# How do I get the composition of CVD tungsten silicide from the exhaust when silane is in large excess?

In an exercise, $\mathrm{WSi}_x$ is deposited at 360 °C from $\mathrm{WF_6}$ and $\mathrm{SiH_4}$ in argon. The molar feed ratio $\mathrm{SiH_4/WF_6}$ is $s$ = 100. The exhaust readings below were made up for the exercise and rounded like data. Each is a ratio of molar flows; HF was not measured.

| Reading | Meaning | Value | Standard deviation |
|---|---|---|---|
| $w$ | $\mathrm{WF_6}$ out / $\mathrm{WF_6}$ in | 0.61 | 0.01 |
| $r$ | $\mathrm{SiH_4}$ out / $\mathrm{SiH_4}$ in | 0.982 | 0.005 |
| $q$ | $\mathrm{SiF_4}$ out / $\mathrm{WF_6}$ in | 0.35 | 0.01 |
| $h$ | $\mathrm{H_2}$ out / $\mathrm{WF_6}$ in | 2.26 | 0.05 |

I need both conversions, the share of the released fluorine that leaves as $\mathrm{SiF_4}$, and $x$. Subtracting the $\mathrm{SiF_4}$ from the silane consumed and dividing by the $\mathrm{WF_6}$ consumed, I get $x$ = 3.7. Can I trust that? How do the errors carry through, and is the deposit richer in silicon than $\mathrm{WSi_2}$?

## Answer

Your subtraction is the correct silicon balance, but it rests on a small difference between two large silane flows. The hydrogen and fluorine balances supply that difference a second way, with a smaller error.

### The balance

Take these premises:

- The reactor is in steady state, and the feed consists of $\mathrm{WF_6}$, $\mathrm{SiH_4}$ and inert argon.
- The products are $\mathrm{WSi}_x$, $\mathrm{SiF_4}$, HF and $\mathrm{H_2}$. The solid holds no fluorine or hydrogen, and $x$ is its Si/W atomic ratio averaged over everything deposited.
- The four reading errors are independent with zero mean, and $s$ carries no error.

No rate law is used, so the temperature does not enter the equations.

Let $X_W$ and $X_S$ be the converted fractions of $\mathrm{WF_6}$ and silane. Let $f$ be the fraction of the fluorine from converted $\mathrm{WF_6}$ that leaves as $\mathrm{SiF_4}$, the rest leaving as HF.

One converted $\mathrm{WF_6}$ releases six fluorine atoms, which make $6f/4=3f/2$ molecules of $\mathrm{SiF_4}$ and $6(1-f)$ of HF. The solid and the $\mathrm{SiF_4}$ together need $x+3f/2$ silane molecules. These bring $4x+6f$ hydrogen atoms, of which HF takes $6(1-f)$; the remainder forms $\mathrm{H_2}$:

$$\mathrm{WF_6}+\left(x+\tfrac32 f\right)\mathrm{SiH_4}\rightarrow \mathrm{WSi}_x+\tfrac32 f\,\mathrm{SiF_4}+6(1-f)\,\mathrm{HF}+(2x+6f-3)\,\mathrm{H_2}.$$

Per mole of $\mathrm{WF_6}$ fed, $X_W$ moles react in this way and $sX_S$ moles of silane are consumed. Hence $sX_S=X_W(x+3f/2)$, or

$$\boxed{x=s\,\frac{X_S}{X_W}-\frac32 f}\tag{1}$$

The model has three independent parameters, $X_W$, $f$ and $x$, and predicts four readings:

$$w=1-X_W,\qquad r=1-\frac{X_W}{s}\left(x+\tfrac32 f\right),$$

$$q=\tfrac32 fX_W,\qquad h=X_W(2x+6f-3).\tag{2}$$

### Inverting the readings

The readings $w$ and $q$ fix two parameters:

$$X_W=1-w,\qquad f=\frac{2q}{3X_W}.$$

Either of the other readings then gives $x$. Your route puts $X_S=1-r$ into (1):

$$x_S=\frac{s(1-r)-q}{X_W}.\tag{3}$$

For the hydrogen route, the fluorine balance gives the unmeasured HF flow as $6X_W-4q$ per mole of $\mathrm{WF_6}$ fed. The hydrogen balance is then $4sX_S=2h+6X_W-4q$, so

$$sX_S=\tfrac12 h+\tfrac32 X_W-q.\tag{4}$$

Putting this into (1) gives

$$x_H=\frac32+\frac{h-4q}{2X_W},\tag{5}$$

which contains neither $r$ nor $s$.

### How the errors carry through

Work to first order in the errors. Differentiate with respect to the readings, since these are independent, whereas $f$ and $X_W$ share the error of $w$. With $dX_W=-dw$,

$$df=\frac{f\,dw+\tfrac23\,dq}{X_W},\qquad dx_S=\frac{x_S\,dw-s\,dr-dq}{X_W},$$

$$dx_H=\frac{\left(x_H-\tfrac32\right)dw-2\,dq+\tfrac12\,dh}{X_W}.$$

Independent contributions add in quadrature:

$$\sigma_f^2=\frac{f^2\sigma_w^2+\tfrac49\sigma_q^2}{X_W^2},\qquad \sigma_{x_S}^2=\frac{x_S^2\sigma_w^2+s^2\sigma_r^2+\sigma_q^2}{X_W^2},$$

$$\sigma_{x_H}^2=\frac{\left(x_H-\tfrac32\right)^2\sigma_w^2+4\sigma_q^2+\tfrac14\sigma_h^2}{X_W^2}.$$

The magnitudes of the contributions to the error of $x$ are:

| Source | Silane route (3) | Hydrogen route (5) |
|---|---|---|
| $w$ | 0.095 | 0.028 |
| $r$ | 1.28 | 0 |
| $q$ | 0.026 | 0.051 |
| $h$ | 0 | 0.064 |
| Quadrature sum | 1.29 | 0.087 |

Your result is therefore $x_S$ = 3.7 ± 1.3, with the error dominated by the silane reading. An error in $r$ is multiplied by $s/X_W$ = 256. At fixed $X_W$ and $\sigma_r$, this contribution grows in proportion to the feed ratio. To match the hydrogen route at $x=x_H$, with the other errors unchanged, you would need $\sigma_r$ as small as 0.019 % of the silane feed.

The error of the silane route climbs almost in proportion to $s$ once silane is in large excess, while that of the hydrogen route stays at 0.087. The plot shows both standard deviations against the feed ratio, with $X_W$ = 0.39, $x=x_H$ = 2.60 and the four reading errors held fixed. The curves cross at $s$ = 3.8, so your subtraction would be the more precise route only below that ratio, far from your $s$ = 100.

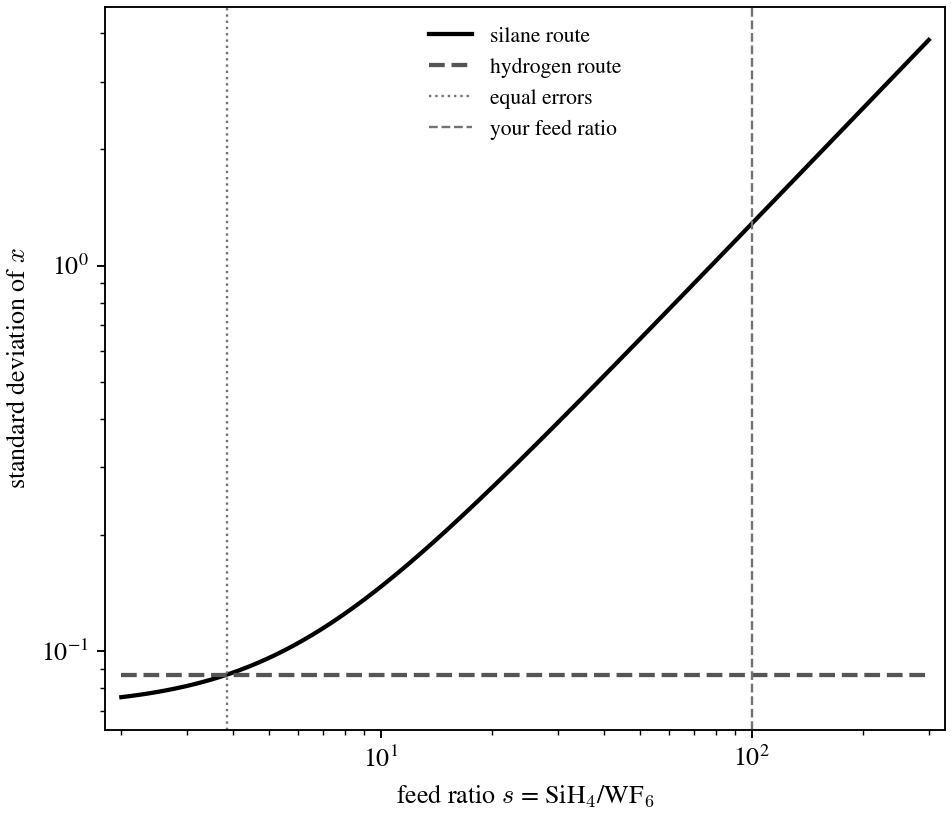

Equation (4) also gives the silane conversion, with variance

$$\sigma_{X_S}^2=\frac{\tfrac94\sigma_w^2+\sigma_q^2+\tfrac14\sigma_h^2}{s^2}.$$

The values inferred from $w$, $q$ and $h$ are:

| Quantity | Result |
|---|---|
| $X_W$ | 0.39 ± 0.01 |
| $X_S$ | (1.365 ± 0.031) % |
| $f$ | 0.598 ± 0.023 |
| $x$ | 2.60 ± 0.09 |

**Within the premises, the deposit is silicon-rich:** $x_H$ lies 6.9 standard deviations above 2. Your larger value lies just 1.3 of its own standard deviations above 2.

The estimates of $f$ and $x$ share two readings. Multiplying their differentials and averaging gives

$$\operatorname{cov}(f,x_H)=\frac{f\left(x_H-\tfrac32\right)\sigma_w^2-\tfrac43\sigma_q^2}{X_W^2},$$

a correlation coefficient of -0.22. It is negative because the $q$ term outweighs the $w$ term: a high $\mathrm{SiF_4}$ reading raises $f$ and lowers $x_H$.

### Do the two routes agree?

Four readings and three parameters leave one constraint. By (4), error-free readings make this residual vanish:

$$D=s(1-r)-\tfrac12h-\tfrac32(1-w)+q=X_W(x_S-x_H).$$

It is linear in $(w,r,q,h)$, with coefficients $g=(\tfrac32,\,-s,\,1,\,-\tfrac12)$, so $\sigma_D^2=\sum_i g_i^2\sigma_i^2$. Your data give $D$ = 0.435 ± 0.501, within one standard deviation of zero.

To use all four readings, find the corrections $\delta_i$ that minimise $\chi^2=\sum_i\delta_i^2/\sigma_i^2$ subject to $D+\sum_i g_i\delta_i=0$. A Lagrange multiplier makes $\delta_i$ proportional to $g_i\sigma_i^2$, and the constraint fixes the factor:

$$\delta_i=-\frac{g_i\sigma_i^2}{\sigma_D^2}\,D,\qquad \chi^2_{\min}=\frac{D^2}{\sigma_D^2}.$$

Here $\chi^2_{\min}$ = 0.75 for one degree of freedom. The corrected readings give the same $x$ by both routes. It differs from $x_H$ by 0.003, less than a tenth of $\sigma_{x_H}$.

### Systematic errors

**Calibration.** If $q$ and $h$ are both too high by a factor $1+\epsilon$, then $f$ and $x_H-3/2$ are too high by that factor.

**An overlooked silicon product.** Suppose $t$ moles of $\mathrm{SiHF_3}$ leave per mole of $\mathrm{WF_6}$ fed. The HF flow becomes $6X_W-4q-3t$, and the hydrogen and silicon balances become

$$sX_S=\tfrac12h+\tfrac32X_W-q-\tfrac12t,\qquad xX_W=sX_S-q-t.$$

Formula (5) then returns $x+3t/(2X_W)$, while $D$ shifts by $-t/2$. A $\mathrm{SiHF_3}$ flow of 6.4 % of the $\mathrm{SiF_4}$ flow biases $x_H$ by one standard deviation, yet moves $D$ by just 0.023 of $\sigma_D$.

**Silicon deposited away from the wafer.** Suppose $d$ moles of silane per mole of $\mathrm{WF_6}$ fed decompose on a wall, by $\mathrm{SiH_4\rightarrow Si+2H_2}$. Then $s(1-r)$ rises by $d$ and $h$ by $2d$. Both (3) and (5) exceed the wafer's $x$ by $d/X_W$, and $D$ does not change. A wall loss of 0.23 % of the silane feed would let a stoichiometric $\mathrm{WSi_2}$ film produce the inferred composition. The result $x$ = 2.60 ± 0.09 thus describes all the solid formed in the reactor, and it describes the film under the further premise that the wafer receives the same Si/W ratio as that total.